# Plasmon energy and core-hole coupling inferred from satellites

## Model and data

A core level couples to one dispersionless plasmon of energy $\omega_0$. The coupling $g>0$ acts when the hole is present. The temperature is zero, so the plasmon starts in its vacuum $|0\rangle$. With $\hbar=1$, and with energies counted as binding energies from the unrelaxed level, the Hamiltonian after sudden removal of the electron and the hole Green's function are

$$H=\omega_0\,b^\dagger b+g\,(b+b^\dagger),\qquad G(z)=\langle0|(z-H)^{-1}|0\rangle=\sum_{k\ge0}\frac{Z_k}{z-\omega_0x_k}.\tag{1}$$

The poles are numbered upward from the main line, $k=0$, and line areas are taken proportional to the weights $Z_k$. The dimensionless couplings are $\lambda=g/\omega_0$ and $a=\lambda^2$.

The following values are made for the exercise, in the manner of a Na 2p photoemission spectrum. The errors are standard deviations, taken as independent and propagated to first order. The inferred parameters are those of the model.

| Satellite $k$ | Distance $\Delta_k$ from the main line (eV) | Area $r_k$ relative to the main line |
|---|---|---|
| 1 | 5.80 ± 0.05 | 0.40 ± 0.02 |
| 2 | 11.57 ± 0.10 | 0.083 ± 0.008 |

**Problem.** Infer $\omega_0$ and $g$ from the first satellite with three versions of $G$: the one-shot approximation $G_0W_0$, the approximation $GW_0$ with self-consistent $G$ and fixed plasmon, and the full solution of (1). Then test each fit on the second satellite.

## Result

All three versions have the form

$$G(z)=\cfrac{1}{z-\cfrac{c_1g^2}{z-\omega_0-\cfrac{c_2g^2}{z-2\omega_0-\cdots}}}\tag{2}$$

- In $G_0W_0$, $c_1=1$ and $c_2=0$. There are two poles, separated by $\sqrt{\omega_0^2+4g^2}$.
- In $GW_0$, $c_n=1$ at every level. There are infinitely many poles, and every gap between neighbours exceeds $\omega_0$.
- In the full solution, $c_n=n$. The lines form a Poisson series with spacing $\omega_0$ and $Z_0=e^{-a}$.

The first satellite gives these parameters:

| Version | $\omega_0$ (eV) | $g$ (eV) | $a$ | $Z_0$ |
|---|---|---|---|---|
| $G_0W_0$ | 2.49 ± 0.12 | 2.62 ± 0.04 | 1.11 ± 0.13 | 0.714 ± 0.010 |
| $GW_0$ | 4.07 ± 0.08 | 3.37 ± 0.10 | 0.69 ± 0.06 | 0.669 ± 0.015 |
| Full | 5.80 ± 0.05 | 3.67 ± 0.10 | 0.40 ± 0.02 | 0.670 ± 0.013 |

The full solution also reproduces the position and area of the second satellite. The $GW_0$ fit reproduces its area but misses its position by 9.3 standard deviations, and $G_0W_0$ has no second satellite.

## Derivation of the fractions

In the basis of plasmon number states, $H$ is tridiagonal, with $\langle n|H|n\rangle=n\omega_0$ and $\langle n-1|H|n\rangle=g\sqrt n$. Successive Schur complements of $z-H$ put the squares of the off-diagonal elements into the numerators, which gives (2) with $c_n=n$.

The approximations use Dyson's equation $G=1/(z-\Sigma)$. There is no Hartree term, because the initial state contains no hole. The function $G(t)$ vanishes for $t<0$, and for $t>0$ the plasmon line supplies the factor $g^2e^{-i\omega_0t}$. The $GW$ diagram is therefore $\Sigma(t)=g^2e^{-i\omega_0t}G(t)$, and the transform $\int dt\,e^{izt}$ gives

$$\Sigma(z)=g^2G(z-\omega_0).\tag{3}$$

On the electron-energy axis $\omega=-z$, where $G$ and $\Sigma$ both change sign, this reads $\Sigma(\omega)=g^2G(\omega+\omega_0)$.

Inserting $G_0=1/z$ on the right of (3) ends the fraction after one level, which is $G_0W_0$. Inserting $G$ itself and iterating shifts the argument by $\omega_0$ at each step and repeats the numerator $g^2$, which is $GW_0$.

## Inversion

In each version, $x_k$ and $Z_k$ are functions of the single parameter $a$. Define $D(a)=x_1-x_0$ and $R(a)=Z_1/Z_0$. The area ratio fixes the coupling, and the distance then fixes the energy scale:

$$R(a)=r_1,\qquad \omega_0=\frac{\Delta_1}{D(a)},\qquad g=\sqrt a\,\omega_0.\tag{4}$$

**Full solution.** With $\tilde b=b+\lambda$, the Hamiltonian becomes $\omega_0(\tilde b^\dagger\tilde b-a)$. The vacuum $|0\rangle$ is a coherent state of $\tilde b$ with eigenvalue $\lambda$, so

$$x_k=k-a,\qquad Z_k=e^{-a}\frac{a^k}{k!}.$$

Thus $D=1$ and $R=a$, and (4) gives $\omega_0=\Delta_1$ and $g=\Delta_1\sqrt{r_1}$.

**One-shot approximation.** The poles solve $x(x-1)=a$. Hence $x_{0,1}=(1\mp D)/2$ with $D=\sqrt{1+4a}$. The residues are $Z_0=x_1/D$ and $Z_1=-x_0/D$, so $R=(D-1)/(D+1)$. For $0<r_1<1$ the unique solution of (4) is

$$a=\frac{r_1}{(1-r_1)^2},\qquad \omega_0=\Delta_1\frac{1-r_1}{1+r_1},\qquad g=\Delta_1\frac{\sqrt{r_1}}{1+r_1}.$$

**Self-consistent approximation.** Put $x=z/\omega_0$. The Bessel recurrence $\lambda(J_{\nu-1}+J_{\nu+1})=\nu J_\nu$, at argument $2\lambda$, shows that Dyson's equation with (3) is solved by

$$\omega_0G=-\frac{J_{-x}(2\lambda)}{\lambda\,J_{-1-x}(2\lambda)}.$$

Since $J_\nu$ is the minimal solution of the recurrence as $\nu\to\infty$, Pincherle's theorem identifies this ratio with the fraction (2).

The poles are the zeros of $f(x,\lambda)=J_{-1-x}(2\lambda)$, with weights $Z_k=-J_{-x}/(\lambda\,\partial_xf)$. At a zero, the identity $J_\nu'(y)=(\nu/y)J_\nu-J_{\nu+1}$ gives $\partial_\lambda f=-2J_{-x}$. Therefore $dx_k/d\lambda=-\partial_\lambda f/\partial_xf=-2\lambda Z_k$, or

$$Z_k=-\frac{dx_k}{da}.\tag{5}$$

The fraction is also a diagonal element of the resolvent of the symmetric tridiagonal matrix with diagonal $0,1,2,\dots$ and off-diagonal elements $\lambda$, so its weights are positive. It follows that $G$ has one zero between neighbouring poles and none below $x_0$. The zeros of $G$ are the poles of $\Sigma$, which by (3) lie at $x_k+1$. Hence $x_{k+1}>x_k+1$, and a $GW_0$ fit returns $\omega_0<\Delta_1$.

The numbers follow from the eigenvalues of this matrix, truncated to 16 rows, with central differences for the derivatives in $a$. Newton's method applied to $R(a)=r_1$ gives $a$ = 0.687, and all $GW_0$ fit values refer to this root:

| $k$ | $x_k$ | $Z_k$ |
|---|---|---|
| 0 | -0.548 | 0.669 |
| 1 | 0.877 | 0.268 |
| 2 | 1.984 | 0.057 |

## Propagation of the errors

Define the logarithmic slopes $\rho=d\ln R/d\ln a$ and $\eta=d\ln D/d\ln a$. Differentiating (4) gives $\delta\ln a=\delta\ln r_1/\rho$ and

$$\delta\ln\omega_0=\delta\ln\Delta_1+p_\omega\,\delta\ln r_1,\qquad \delta\ln g=\delta\ln\Delta_1+p_g\,\delta\ln r_1,$$

$$p_\omega=-\frac{\eta}{\rho},\qquad p_g=\frac{1/2-\eta}{\rho}.$$

Let $e_\Delta$ and $e_r$ be the relative errors of $\Delta_1$ and $r_1$. Because they are independent, the relative errors of $\omega_0$ and $g$ and their correlation coefficient $C$ are

$$e_\omega^2=e_\Delta^2+p_\omega^2e_r^2,\qquad e_g^2=e_\Delta^2+p_g^2e_r^2,\qquad C=\frac{e_\Delta^2+p_\omega p_ge_r^2}{e_\omega e_g}.$$

The error of $a$ is $\sigma_a=a\,e_r/\rho$, and that of $Z_0$ is $|dZ_0/da|\,\sigma_a$.

The full solution has $\rho=1$ and $\eta=0$. In $G_0W_0$, $\rho=(1-r_1)/(1+r_1)$ and $\eta=2r_1/(1+r_1)^2$. In $GW_0$, with primes for $d/da$, (5) gives

$$\rho=a\left(\frac{x_1''}{x_1'}-\frac{x_0''}{x_0'}\right),\qquad \eta=\frac{a\,(Z_0-Z_1)}{D}.$$

| Version | $\rho$ | $\eta$ | $p_\omega$ | $p_g$ | $C$ |
|---|---|---|---|---|---|
| $G_0W_0$ | 0.429 | 0.408 | -0.952 | 0.214 | -0.65 |
| $GW_0$ | 0.563 | 0.194 | -0.344 | 0.544 | -0.72 |
| Full | 1 | 0 | 0 | 1/2 | 0.33 |

The $GW_0$ root has $\rho>0$ and is thus locally unique. In both approximations an error in the area passes into the plasmon energy, whereas in the full solution it does not.

The inversion (4) shows this dependence when the inferred $\omega_0$ is plotted against $r_1$ at fixed $\Delta_1$ = 5.80 eV. The full solution gives $\omega_0=\Delta_1$ for every area, while both approximations reach this value only as $r_1\to0$ and fall below it as the satellite grows, $G_0W_0$ more than $GW_0$. At the given area $r_1$ = 0.40, they have dropped to 2.49 eV and 4.07 eV, respectively.

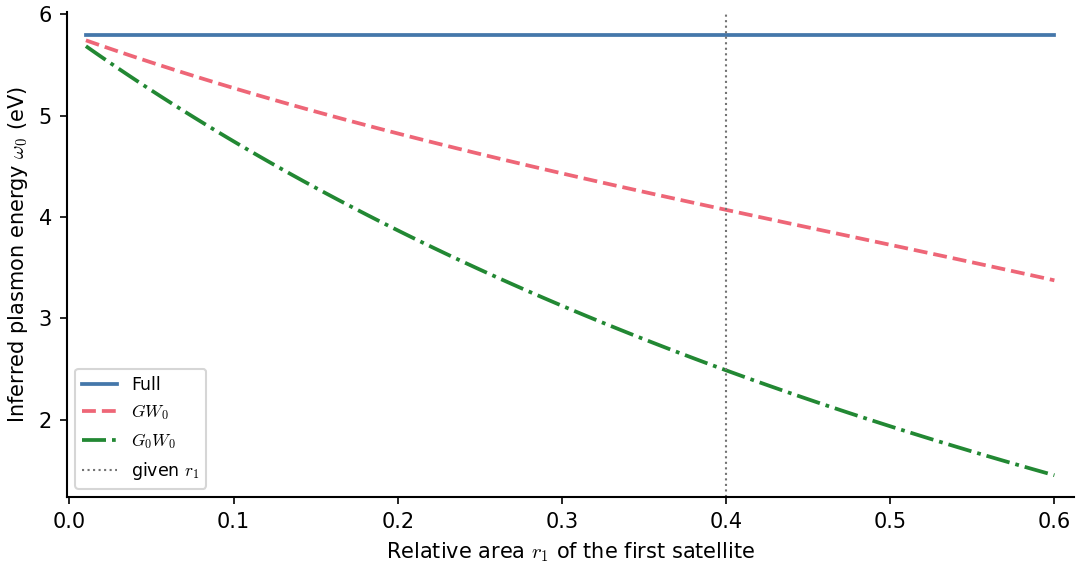

The propagated errors do not measure the error of the approximation. Both approximate values of $\omega_0$ lie below that of the full solution by more than ten of their own standard deviations. The $G_0W_0$ value of $g$ has the smallest error bar of the three, yet it lies farther from the full solution than the $GW_0$ value.

## Test on the second satellite

A fit predicts $\Delta_2=\Delta_1(x_2-x_0)/D$ and $r_2=Z_2/Z_0$. With $\eta_2=d\ln(x_2-x_0)/d\ln a$ and $\rho_2=d\ln(Z_2/Z_0)/d\ln a$, the errors of the predictions follow from

$$\delta\ln\Delta_2=\delta\ln\Delta_1+\frac{\eta_2-\eta}{\rho}\,\delta\ln r_1,\qquad \delta\ln r_2=\frac{\rho_2}{\rho}\,\delta\ln r_1.$$

The full solution has $\Delta_2=2\Delta_1$, $r_2=r_1^2/2$, $\eta_2=0$ and $\rho_2=2$. In $GW_0$, $\eta_2$ and $\rho_2$ follow from the formulas for $\eta$ and $\rho$ with line 2 in place of line 1. The residual $u$ is the datum minus the prediction, divided by their errors added in quadrature.

| Version | Predicted $\Delta_2$ (eV) | $u$ for $\Delta_2$ | Predicted $r_2$ | $u$ for $r_2$ |
|---|---|---|---|---|
| $GW_0$ | 10.30 ± 0.09 | 9.3 | 0.086 ± 0.012 | -0.2 |
| Full | 11.60 ± 0.10 | -0.2 | 0.080 ± 0.008 | 0.3 |

The given area $r_2$ lies 10.4 standard deviations above zero, which excludes $G_0W_0$. Both other fits match it within one standard deviation, so the position decides between them: it rejects the $GW_0$ fit and agrees with the Poisson series.

The data thus select $\omega_0$ = 5.80 ± 0.05 eV and $g$ = 3.67 ± 0.10 eV. With these parameters, $G_0W_0$ would place the first satellite 9.35 eV from the main line and $GW_0$ would place it at 7.49 eV. Self-consistency removes part of the excess over $\omega_0$, and the remainder comes from the numerators $g^2$ that stand in (2) in place of $ng^2$.